# Finding a bond length from a volume fraction

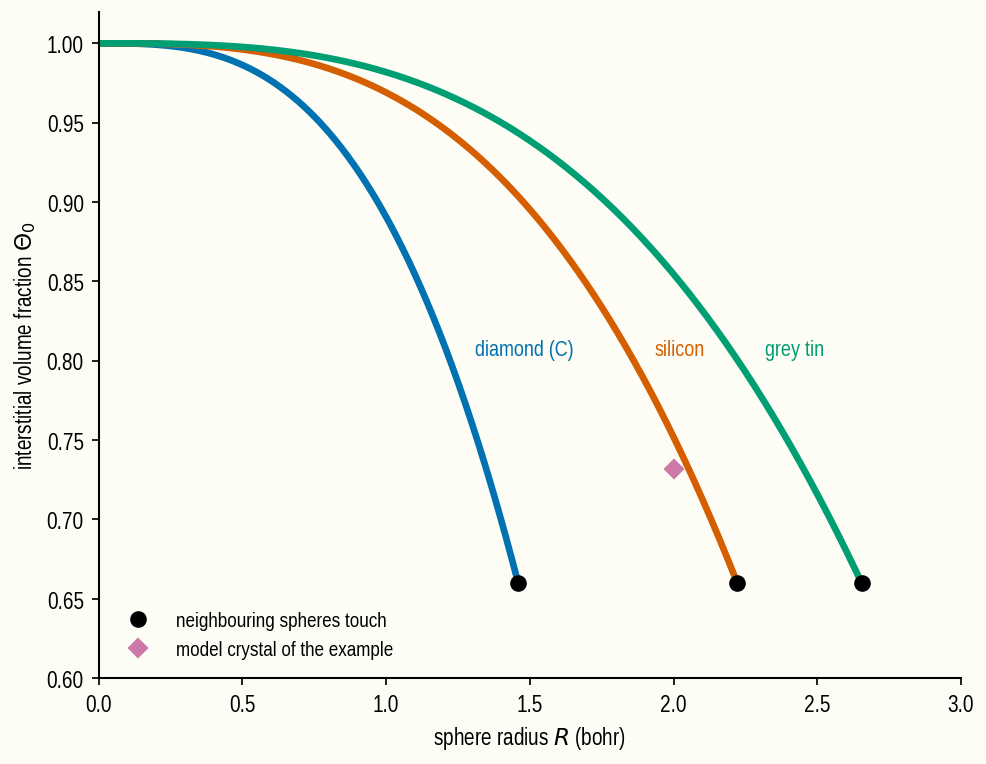

Some electronic-structure methods, LAPW among them, divide a crystal into atomic spheres and the interstitial region between them. The figure shows the fraction $\Theta_0$ of the volume that is interstitial, calculated from geometry alone for three crystals with the diamond structure. All spheres in a crystal have the same radius $R$, and each curve stops where neighbouring spheres touch.

Compare the heights of the three black dots. The crystals differ in size, but enlarging a crystal and its spheres together leaves every volume fraction unchanged. The height of the dots, which we call $\Theta_t$, therefore belongs to the diamond structure and not to any one element.

The pink diamond marks a model crystal, not a real material, with the same structure. It has no curve of its own, yet its single point is enough to give its bond length $d$. The spheres fill a fraction $1-\Theta_0$ of the volume, and at fixed crystal size this fraction grows as $R^3$. If the model's spheres were inflated until they touched, at radius $R_t$, the filled fraction would rise to $1-\Theta_t$. Hence

$$
d = 2R_t = 2R\left(\frac{1-\Theta_t}{1-\Theta_0}\right)^{1/3}.
$$

Read $\Theta_t$ from the black dots, and $R$ and $\Theta_0$ from the pink diamond. The ratio in brackets should come out near 1.26, and its cube root near 1.08. The spheres can thus grow by about 8% before they touch, which puts the bond length at about 4.3 bohr. The drawing offers a check: the pink diamond lies just to the left of the silicon curve, so the model's bond must be slightly shorter than silicon's, which is twice the radius at silicon's black dot.

How far can such an estimate be trusted? Suppose the height of the pink diamond is misread by 0.005. The filled fraction is then wrong by about 2%, but the cube root reduces this to about 0.6% in $d$, or roughly 0.03 bohr.

The position of the point matters, however. Had the model been drawn with spheres of radius 0.5 bohr, a quarter of the present value, they would fill only $1/64$ of their present volume, about 0.004 of the crystal. The same misreading would then be larger than the quantity being read. On the flat left-hand part of the figure, crystals of very different size are almost indistinguishable; where the curves fall steeply, one point fixes the scale of the whole lattice.